# Electron and positron impact: which ionization integral to use

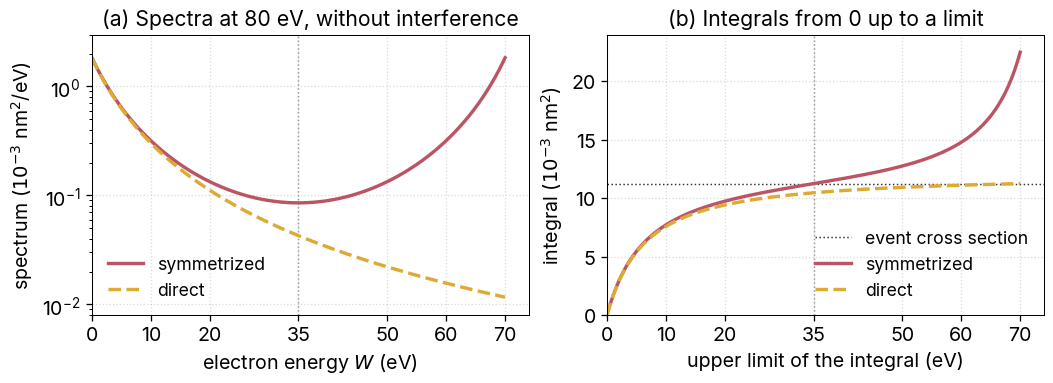

Replace an 80 eV electron projectile with a positron and the energy balance of direct ionization stays the same: with a 10 eV threshold, the two outgoing particles share 70 eV. What changes is whether they can be told apart. The curves come from a binary-encounter model, per target electron, without exchange interference. The dashed curve is the distinguishable limit; it is not a calculation of positron dynamics, and positronium formation is left out.

The right edge of panel (a) shows the change most clearly. The curves are there separated by more than two decades, because the solid one also counts the scattered projectile. For a positron, that fast partner belongs in a separate spectrum. This leaves three useful integrals.

**Direct spectrum, full range.** This is the natural choice for a distinguishable projectile. Each ejected electron marks one event, and an ejected energy $W$ means a projectile loss of $10\ \text{eV}+W$, even above 35 eV. Stopping at 35 eV would discard real events: in panel (b) the dashed curve has reached about 10.5 there, against 11.2 at its end, a loss of roughly 7%.

**Symmetrized spectrum, lower half.** This suits the energy loss of an electron projectile, with the slower outgoing electron called the secondary. The solid curve meets the event line at the midpoint. Its lead over the dashed curve there equals the rise that the dashed curve has still to make, since symmetrizing folds the direct tail above 35 eV into the lower half. The event count is therefore the same as in the first option, but the loss assigned to the folded events is smaller, because the faster electron now continues as the primary.

**Symmetrized spectrum, full range.** This is the source term for the next generation of an electron cascade, where both outgoing electrons can ionize again. Compare the right-hand end of the solid curve in panel (b) with the dotted line: their ratio is the number of electrons released into the cascade per event. The event rate needs the full integral divided by that ratio; the source term does not.

Exchange interference separates the first two options. With the interference term of the binary-encounter-Bethe model included, the electron-impact event cross section falls from 11.24 to $9.87\times10^{-3}\ \text{nm}^2$, about 12% lower. The direct integral then no longer gives the electron rate. The midpoint rule survives, because interference changes the height and shape of the symmetrized spectrum but leaves it even about 35 eV.